# Material translations, Noether's theorem and the J integral

## 1. Premises and conventions

I consider a static elastic body whose fields do not depend on $x_3$. The coordinates label material points of the undeformed body, whose cross-section is $\Omega$. The displacement $u_k(x_1,x_2)$ has three components. The indices $i,j,m$ take the values 1 and 2, and $k,l$ the values 1, 2 and 3. Repeated indices are summed, and a comma denotes a partial derivative. Energies and forces are counted per unit length along $x_3$.

My premises are these.

1. The energy per unit undeformed volume is a twice continuously differentiable function $W(\nabla u)$. The material is homogeneous, so $W$ has no explicit dependence on $x$. The stress is $\sigma_{kj}=\partial W/\partial u_{k,j}$, and the traction on a line with unit normal $n$ is $t_k=\sigma_{kj}n_j$.
2. There are no body forces. A fixed traction $\bar t_k$ acts on a part $S_t$ of the outer boundary, and the displacement is prescribed on the rest.
3. The body contains one defect, a crack or a dislocation. The crack is straight, runs in the $+x_1$ direction from the outer boundary to its tip, and has traction-free faces. The dislocation has for its core a small circular hole with a traction-free edge.
4. The displacement is twice continuously differentiable inside the material, and its gradient is continuous up to the boundaries, the crack tip excepted.

I run every contour counterclockwise and take its normal outward, so that

$$n_1\,ds=dx_2,\qquad n_2\,ds=-dx_1. \tag{1}$$

The dislocation line points along $e_3$, and its Burgers vector is defined by a circuit around the core:

$$b_k=\oint u_{k,j}\,dx_j. \tag{2}$$

To make $u$ single-valued I draw a cut from the core to the outer boundary, across which $u$ jumps by the constant $b$. The gradient is continuous across the cut. Adding a constant to $u$ on one side removes the jump locally without changing $W$, so every local equation below holds on the cut as well.

## 2. The Euler–Lagrange equations

The potential energy of the body and its loads is

$$\Pi[u]=\int_\Omega W(\nabla u)\,dA-\int_{S_t}\bar t_k u_k\,ds. \tag{3}$$

I replace $u$ by $u+\epsilon\eta$, where $\eta$ vanishes on the part of the boundary with prescribed displacement and has no jump across the cut. The derivative at $\epsilon=0$, after one integration by parts, is

$$\delta\Pi=-\int_\Omega\sigma_{kj,j}\,\eta_k\,dA+\int_{\partial\Omega}t_k\eta_k\,ds-\int_{S_t}\bar t_k\eta_k\,ds.$$

Equilibrium means that $\delta\Pi=0$ for every such $\eta$. Taking first those $\eta$ that vanish near the boundary, I obtain from the fundamental lemma of the calculus of variations

$$\sigma_{kj,j}=0. \tag{4}$$

The remaining terms then give $t_k=\bar t_k$ on $S_t$, and $t_k=0$ on the crack faces or the edge of the core.

## 3. Noether's theorem for shifts of x

I take a smooth field $u$, not yet assumed to be in equilibrium, and a region $D$ with a piecewise smooth boundary lying inside the material. For a constant vector $a$ I shift both the field and the region: the new field is $u^\epsilon(x)=u(x-\epsilon a)$ and the new region is $D+\epsilon a$. The new gradient at $x+\epsilon a$ equals the old gradient at $x$, and $W$ has no explicit dependence on position. Therefore

$$\int_{D+\epsilon a}W(\nabla u^\epsilon)\,dA=\int_D W(\nabla u)\,dA. \tag{5}$$

I differentiate this invariance at $\epsilon=0$. The left side changes for two reasons: the field at a fixed point changes at the rate $\eta_k=-a_iu_{k,i}$, and the boundary moves outward at the rate $a_jn_j$. The right side is constant, so

$$\int_D\sigma_{kj}\,\eta_{k,j}\,dA+\oint_{\partial D}W a_jn_j\,ds=0.$$

Integrating the first term by parts gives

$$-\int_D\sigma_{kj,j}\,\eta_k\,dA+\oint_{\partial D}\left(Wa_j+\sigma_{kj}\eta_k\right)n_j\,ds=0.$$

With the expression for $\eta_k$ inserted, the bracket becomes $a_iP_{ij}$, where

$$P_{ij}=W\delta_{ij}-\sigma_{kj}\,u_{k,i} \tag{6}$$

is Eshelby's energy–momentum tensor. Its first index belongs to the direction of the shift and its second to the normal. Since $a$ is arbitrary,

$$\oint_{\partial D}P_{ij}n_j\,ds=-\int_D\sigma_{kj,j}\,u_{k,i}\,dA.$$

I apply the divergence theorem on the left. The region is arbitrary and the integrands are continuous, so $P_{ij,j}=-\sigma_{kj,j}u_{k,i}$ at every point. This is Noether's identity, and it holds for any smooth field. For an equilibrium field its right side vanishes by (4), which leaves the conservation law

$$P_{ij,j}=0. \tag{7}$$

To locate the role of homogeneity, I repeat the calculation by direct differentiation and allow for the moment an energy $W(\nabla u,x)$. The chain rule gives

$$P_{ij,j}=\left(\frac{\partial W}{\partial x_i}\right)_{\nabla u}+\sigma_{kj}u_{k,ji}-\sigma_{kj,j}u_{k,i}-\sigma_{kj}u_{k,ij}.$$

The second and fourth terms cancel because mixed partial derivatives commute, so

$$P_{ij,j}=\left(\frac{\partial W}{\partial x_i}\right)_{\nabla u}-\sigma_{kj,j}\,u_{k,i}. \tag{8}$$

The divergence of $P$ thus has two sources, an explicit dependence of $W$ on position and a failure of equilibrium. Premise 1 removes the first and equation (4) the second.

## 4. Path independence

For a contour $\Gamma$ in the material I define

$$J_i(\Gamma)=\int_\Gamma P_{ij}n_j\,ds=\int_\Gamma\left(Wn_i-t_k u_{k,i}\right)ds, \tag{9}$$

and I write $J$ for $J_1$. If $\Gamma$ is closed and encloses no defect, (7) and the divergence theorem give $J_i=0$.

**Dislocation.** I take two closed contours around the core, with $\Gamma_1$ inside $\Gamma_2$. The tensor $P$ is built from the gradient of $u$, so it is single-valued in the ring between them, and it obeys (7) there. The outward normal of the ring is $n$ on $\Gamma_2$ and $-n$ on $\Gamma_1$. The divergence theorem gives

$$J_i(\Gamma_2)-J_i(\Gamma_1)=0.$$

Two contours that intersect can each be compared with a third that lies inside both, so both components of $J_i$ have the same value on every contour that circles the core once.

**Crack.** Here a contour starts on the lower face, passes around the tip and ends on the upper face. The region between two such contours is bounded by the contours and by two segments of the faces. On those segments $n_1=0$, because the faces are parallel to $x_1$, and $t_k=0$, because they are free. Hence

$$P_{1j}n_j=Wn_1-t_ku_{k,1}=0$$

on the faces, and the divergence theorem again gives $J(\Gamma_2)=J(\Gamma_1)$. For $i=2$ the integrand on the faces is $Wn_2$, which need not vanish, so for the crack I claim path independence for the component $J_1$ alone.

## 5. J as the force on the defect

Let $\Pi_{\rm eq}(X)$ be the equilibrium value of (3) when the crack tip or the centre of the core is at $X$. I define the force on the defect as

$$F_i=-\frac{\partial\Pi_{\rm eq}}{\partial X_i},$$

with the prescribed tractions and displacements held fixed. I shall move the defect by $\epsilon a$, where $a$ is any unit vector for the dislocation and $a=e_1$ for the crack.

A rigid shift of the whole body would move the loads too, so I use a shift that fades out. I choose two nested contours $\Gamma_1$ and $\Gamma_2$ around the defect and a smooth function $q(x)$ that equals 1 on and inside $\Gamma_1$ and 0 on and outside $\Gamma_2$. The map

$$y=x+\epsilon\,q(x)\,a$$

is one-to-one for small $\epsilon$ and leaves the outer boundary in place. It translates the core rigidly. In the case of the crack it maps the line of the crack onto itself and advances the tip by $\epsilon$.

To any admissible field $v(x)$ of the original body I assign the field $v^\epsilon(y)=v(x)$ of the body with the displaced defect. It has the same boundary values and the same Burgers vector, and every admissible field of the new body arises in this way. With $G_{ij}=a_iq_{,j}$ and the unit matrix $\mathbf 1$, the chain rule and the Jacobian are

$$\nabla_y v^\epsilon=\nabla v\,(\mathbf 1+\epsilon G)^{-1},\qquad dA_y=\det(\mathbf 1+\epsilon G)\,dA.$$

The energy of the new body can therefore be written as an integral over the original one:

$$\Pi(\epsilon,v)=\int_\Omega W\!\left(\nabla v\,(\mathbf 1+\epsilon G)^{-1}\right)\det(\mathbf 1+\epsilon G)\,dA-\int_{S_t}\bar t_kv_k\,ds. \tag{10}$$

Let $v(\epsilon)$ be the equilibrium field of the new body, referred back to $\Omega$ in this way, so that $v(0)=u$. I add one premise.

5. The field $v(\epsilon)$ is differentiable at $\epsilon=0$, and its derivative is an admissible variation of finite energy.

The total derivative of $\Pi(\epsilon,v(\epsilon))$ has two parts. The part due to the change of $v$ is the first variation of (3) about $u$, and it vanishes because $u$ is an equilibrium field. For the explicit part I use

$$(\mathbf 1+\epsilon G)^{-1}=\mathbf 1-\epsilon G+O(\epsilon^2),\qquad\det(\mathbf 1+\epsilon G)=1+\epsilon G_{jj}+O(\epsilon^2),$$

and find

$$\frac{d\Pi_{\rm eq}}{d\epsilon}=\int_\Omega\left(WG_{jj}-\sigma_{kj}u_{k,i}G_{ij}\right)dA=a_i\int_\Omega P_{ij}\,q_{,j}\,dA. \tag{11}$$

The gradient of $q$ vanishes outside the ring between the two contours, so neither the tip nor the core enters this integral. In the ring, (7) gives $P_{ij}q_{,j}=(P_{ij}q)_{,j}$, and I can use the divergence theorem. The outer contour contributes nothing because $q=0$ there. The crack faces contribute nothing, by section 4. On the inner contour $q=1$ and the outward normal of the ring is $-n$. Thus $d\Pi_{\rm eq}/d\epsilon=-a_iJ_i$, or

$$a_iF_i=a_iJ_i. \tag{12}$$

For the dislocation, $J_i$ is the force vector. For the crack, $J$ is the energy released per unit advance of the tip. The result is independent of the choice of $q$, and it rests on premises 1 to 5, which assume neither linearity nor isotropy.

## 6. The crack in plane strain

From here on I assume linear elasticity with small strains:

$$\sigma_{kj}=C_{kjlm}u_{l,m},\qquad W=\tfrac12\sigma_{kj}u_{k,j},\qquad C_{kjlm}=C_{lmkj}, \tag{13}$$

with a symmetric stress tensor. In this section I also assume isotropy and plane strain, $u_3=0$. The shear modulus is $\mu$, Poisson's ratio is $\nu$, Young's modulus is $E=2\mu(1+\nu)$, and I abbreviate $\kappa=3-4\nu$.

### The tip field

I put the tip at the origin and write $z=x_1+\mathrm ix_2=re^{\mathrm i\theta}$, with the faces at $\theta=\pm\pi$. By the Kolosov–Muskhelishvili representation, two analytic functions $\phi(z)$ and $\psi(z)$ generate an equilibrium field of such a solid through

$$\begin{aligned}2\mu(u_1+\mathrm iu_2)&=\kappa\phi-z\overline{\phi'}-\overline\psi,\\ \sigma_{11}+\sigma_{22}&=4\,\mathrm{Re}\,\phi',\\ \sigma_{22}-\sigma_{11}+2\mathrm i\sigma_{12}&=2(\bar z\phi''+\psi').\end{aligned} \tag{14}$$

I choose $\phi=K_I\sqrt{z/2\pi}$ and $\psi=\phi/2$, with $K_I$ real. The first line gives

$$u_1+\mathrm iu_2=\frac{K_I}{2\mu}\sqrt{\frac r{2\pi}}\;e^{\mathrm i\theta/2}\,(\kappa-\cos\theta). \tag{15}$$

With the abbreviations $A=K_I/\sqrt{2\pi r}$, $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, the right sides of the other two lines are $2Ac$ and $\mathrm iA\sin\theta\,e^{-3\mathrm i\theta/2}$. Separating real and imaginary parts, I get

$$\begin{aligned}\sigma_{11}&=Ac\left(1-s\sin\tfrac{3\theta}2\right),\\ \sigma_{22}&=Ac\left(1+s\sin\tfrac{3\theta}2\right),\\ \sigma_{12}&=Ac\,s\cos\tfrac{3\theta}2.\end{aligned} \tag{16}$$

All three vanish at $\theta=\pm\pi$, so the faces are free. Ahead of the tip $\sigma_{12}=0$ and $\sigma_{22}=K_I/\sqrt{2\pi r}$, which fixes my normalisation of the stress intensity factor. I assume pure opening (mode I) loading, by which I mean that the displacement gradient near the tip is that of (15) plus a bounded remainder.

### The integral

By section 4 I may evaluate $J$ on a circle of any radius $r$ about the tip, where $n=(\cos\theta,\sin\theta)$ and $ds=r\,d\theta$. The integrand is quadratic in the gradient. The product of the remainder with the tip field is of order $r^{-1/2}$ and contributes $O(r^{1/2})$ to $J$; the square of the remainder contributes $O(r)$. Both vanish as $r\to0$ while $J$ stays constant, so the tip field gives the whole of $J$.

In plane strain, Hooke's law turns the energy density into

$$W=\frac1{4\mu}\left[(1-\nu)(\sigma_{11}+\sigma_{22})^2-2\left(\sigma_{11}\sigma_{22}-\sigma_{12}^2\right)\right].$$

From (16), $\sigma_{11}\sigma_{22}-\sigma_{12}^2=A^2c^2(1-s^2)=A^2c^4$. Using $2c^2=1+\cos\theta$, I find

$$W=\frac{A^2}{8\mu}(1+\cos\theta)(\kappa-\cos\theta). \tag{17}$$

The tractions on the circle follow from (16) and the addition theorems:

$$t_1=\tfrac12Ac\,(3\cos\theta-1),\qquad t_2=\tfrac32Ac\sin\theta.$$

Applying $\partial_1=\cos\theta\,\partial_r-r^{-1}\sin\theta\,\partial_\theta$ to (15) gives

$$u_{1,1}=\frac{Ac}{4\mu}\left(\kappa-\cos\theta-2\sin^2\theta\right),\qquad u_{2,1}=-\frac{As}{4\mu}\left(\kappa-\cos\theta+2\sin^2\theta\right).$$

I multiply these by the tractions and use $2cs\sin\theta=(1+\cos\theta)(1-\cos\theta)$ to extract a common factor:

$$t_ku_{k,1}=\frac{A^2}{8\mu}(1+\cos\theta)\left[(\kappa-\cos\theta)(3\cos\theta-2)-2\sin^2\theta\right].$$

Subtracting this from $W\cos\theta$ leaves

$$P_{1j}n_j=\frac{A^2}{4\mu}(1+\cos\theta)\left[(\kappa-\cos\theta)(1-\cos\theta)+\sin^2\theta\right].$$

The square bracket equals $(\kappa+1)(1-\cos\theta)$, and $\kappa+1=4(1-\nu)$. Hence

$$P_{1j}n_j=\frac{(1-\nu)K_I^2}{2\pi\mu r}\sin^2\theta. \tag{18}$$

The factor $1/r$ cancels against the line element, and $\sin^2\theta$ integrates to $\pi$ over $-\pi<\theta<\pi$. The result is

$$J=\frac{(1-\nu)K_I^2}{2\mu}=\frac{1-\nu^2}{E}\,K_I^2. \tag{19}$$

Directly ahead of the tip the energy term $Wn_1$ and the traction term $-t_ku_{k,1}$ cancel, as the plot of the two terms and their sum around the circle shows. I have multiplied each by $r/J$, which removes $r$, $K_I$ and $\mu$, and used an assumed Poisson's ratio of 0.3. The sum, $\sin^2\theta/\pi$, is the same for every $\nu$ and is largest at $\theta=\pm\pi/2$, where $n_1=0$ and the traction term supplies all of it.

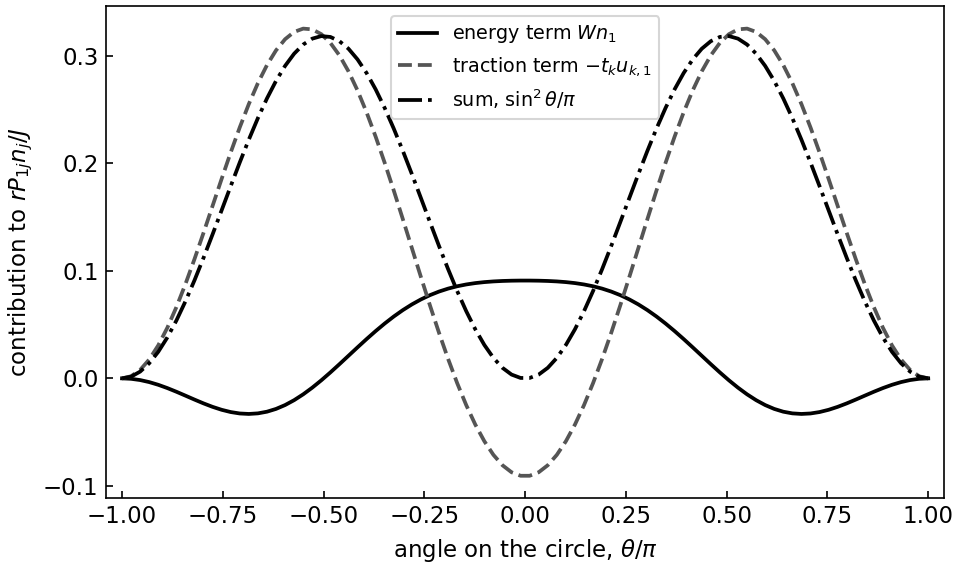

### A check by closing the crack

I check the sign and the factor without using $P$. The energy released when the tip advances by a small length $\delta$ equals the work needed to close that length again. In a linear solid the work on each of the two faces is half the product of the final traction and the displacement. The traction is $\sigma_{22}$ ahead of the old tip, and the displacement is $u_2$ at $\theta=\pi$ behind the new one. With $K_I$ continuous in the crack length, the work to leading order in $\delta$ is

$$\int_0^\delta\frac{K_I}{\sqrt{2\pi x}}\,\frac{(\kappa+1)K_I}{2\mu}\sqrt{\frac{\delta-x}{2\pi}}\,dx=\frac{(\kappa+1)K_I^2}{4\pi\mu}\,\frac{\pi\delta}2=\frac{(1-\nu)K_I^2}{2\mu}\,\delta.$$

This equals $J\delta$, as (12) and (19) require.

## 7. The dislocation and the Peach–Koehler force

I keep (13) but allow any anisotropy. I take a dislocation at the origin of an unbounded medium and write its field as

$$u=u^0+u',\qquad\sigma=\sigma^0+\sigma',$$

where $u^0$ has a uniform gradient and $\sigma^0$ is the corresponding uniform applied stress. The prime now labels the disturbance due to the dislocation and its core, and I assume $\nabla u'=O(1/r)$ at large $r$. To apply (12), I cut from the medium a disc that contains the core and hold fixed on its rim the tractions that this field exerts there.

The disturbance has two integral properties. Since $u^0$ is single-valued, the circuit (2) of $u'$ equals $b_k$. Since the core is free of traction and (4) holds, the total traction on any surrounding contour sums to zero; the traction of the uniform stress does so too, and therefore

$$\oint\sigma'_{kj}n_j\,ds=0. \tag{20}$$

The tensor $P$ is quadratic in the field, so it splits into a part quadratic in $u^0$, a part quadratic in $u'$, and a mixed part. The first is constant and integrates to zero around a closed contour. The second is $O(1/r^2)$, so its integral over a circle of radius $r$ is $O(1/r)$. Path independence lets me send $r$ to infinity, which removes it.

In the mixed part, the symmetry of $C_{kjlm}$ gives $\sigma'_{km}u^0_{k,m}=\sigma^0_{km}u'_{k,m}$, so the two cross terms of $W$ are equal. I am left with

$$P^{\rm mix}_{ij}=\sigma^0_{km}u'_{k,m}\,\delta_{ij}-\sigma^0_{kj}u'_{k,i}-\sigma'_{kj}u^0_{k,i}.$$

The last term integrates to zero by (20), because $u^0_{k,i}$ is constant. For $i=1$ the terms containing $\sigma^0_{k1}$ cancel between the first two, and (1) turns the rest into a circuit of $u'$:

$$J_1=\sigma^0_{k2}\oint\left(u'_{k,2}n_1-u'_{k,1}n_2\right)ds=\sigma^0_{k2}\oint\left(u'_{k,2}\,dx_2+u'_{k,1}\,dx_1\right)=\sigma^0_{k2}b_k.$$

For $i=2$ the terms containing $\sigma^0_{k2}$ cancel instead:

$$J_2=\sigma^0_{k1}\oint\left(u'_{k,1}n_2-u'_{k,2}n_1\right)ds=-\sigma^0_{k1}b_k.$$

By (12) these are the components of the force. In vector form they are the Peach–Koehler formula,

$$F=(\sigma^0 b)\times e_3. \tag{21}$$

At given applied stress, neither the core radius nor the elastic constants appear in it. For an edge dislocation with Burgers vector $b\,e_1$, where $b$ now denotes the length, the glide and climb components are

$$F_1=\sigma^0_{12}\,b,\qquad F_2=-\sigma^0_{11}\,b. \tag{22}$$

With the cut along the negative $x_1$ axis, (2) says that the material above the cut has slipped by $b\,e_1$ relative to the material below. A positive $\sigma^0_{12}$ therefore drives the dislocation in the direction that enlarges the slipped area.

For a direct test of the contour integral I use the isotropic plane-strain field

$$u'_1=\frac b{2\pi}\left[\theta+\frac{x_1x_2}{2(1-\nu)r^2}\right],\qquad u'_2=-\frac b{8\pi(1-\nu)}\left[(1-2\nu)\ln\frac{r^2}{b^2}+\frac{x_1^2-x_2^2}{r^2}\right]. \tag{23}$$

With $B=\mu b/[2\pi(1-\nu)]$, Hooke's law gives

$$\sigma'_{11}=-B\,\frac{x_2(3x_1^2+x_2^2)}{r^4},\qquad\sigma'_{22}=B\,\frac{x_2(x_1^2-x_2^2)}{r^4},\qquad\sigma'_{12}=B\,\frac{x_1(x_1^2-x_2^2)}{r^4}. \tag{24}$$

These stresses satisfy (4) for $r>0$. The gradient of (23) falls as $1/r$, and the term in $\theta$ supplies the circuit $b\,e_1$. The traction on a circle about the origin is $(B/r)(-\sin2\theta,\cos2\theta)$, which satisfies (20). The field thus has every property that I used to evaluate $J_i$, and its contour integrals must equal (22).

## 8. Numerical illustration: an edge dislocation in aluminium

I take the compiled room-temperature elastic constants of aluminium listed by Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. In the cubic axes of the crystal I choose

$$e_1=\frac{(1,-1,0)}{\sqrt2},\qquad e_2=\frac{(1,1,1)}{\sqrt3},\qquad e_3=\frac{(-1,-1,2)}{\sqrt6}.$$

The model dislocation lies along $e_3$ and has its Burgers vector along $e_1$, with an assumed length $b$ = 0.3 nm. The force below is that of this model. I impose the simple shear $u^0=\gamma x_2e_1$ with $\gamma$ = 0.0001.

In the cubic axes the applied strain is

$$\varepsilon^0=\frac\gamma2\left(e_1\otimes e_2+e_2\otimes e_1\right)=\frac\gamma{2\sqrt6}\begin{pmatrix}2&0&1\\0&-2&-1\\1&-1&0\end{pmatrix}.$$

Its trace is zero, so the cubic form of Hooke's law multiplies the diagonal entries by $C_{11}-C_{12}$ and the others by $2C_{44}$. Acting with the resulting stress on $e_1$ gives

$$\sigma^0e_1=\frac\gamma{\sqrt{12}}\left(C_{11}-C_{12},\;C_{11}-C_{12},\;2C_{44}\right).$$

Projecting on $e_1$ and $e_2$, I obtain the two components that (22) needs:

$$\sigma^0_{11}=0,\qquad\sigma^0_{12}=\tau=\mu_g\gamma,\qquad\mu_g=\frac{C_{11}-C_{12}+C_{44}}3. \tag{25}$$

The modulus is $\mu_g$ = 24.9 GPa and the resolved shear stress is $\tau$ = 2.49 MPa. The climb force vanishes, and the glide force is $F_1=\tau b$ = 7.47 × 10⁻⁴ N/m.

To check this value by quadrature I use an isotropic comparison solid with $\mu=\mu_g$ and an assumed Poisson's ratio of 0.3. Under the same shear it has the same $\sigma^0_{11}$ and $\sigma^0_{12}$, so (22) assigns it the same force. I add the uniform shear to (23) and (24), keep all quadratic terms, and integrate the two parts of (9) separately:

$$I_W=\oint Wn_1\,ds,\qquad I_t=-\oint t_ku_{k,1}\,ds.$$

The contours are circles of radius 30 nm centred at $(d,0)$.

| $d$ (nm) | Encloses the dislocation | $I_W/\tau b$ | $I_t/\tau b$ | $J/\tau b$ |
|---|---|---|---|---|
| 0 | yes | 0.357 | 0.643 | 1.000 |
| 15 | yes | -7.222 | 8.222 | 1.000 |
| 60 | no | -2.615 | 2.615 | 0 |

Each part changes when the contour is moved. Their sum vanishes on the circle that misses the dislocation, and on both circles that enclose it the sum is the Peach–Koehler force, $J$ = 7.47 × 10⁻⁴ N/m.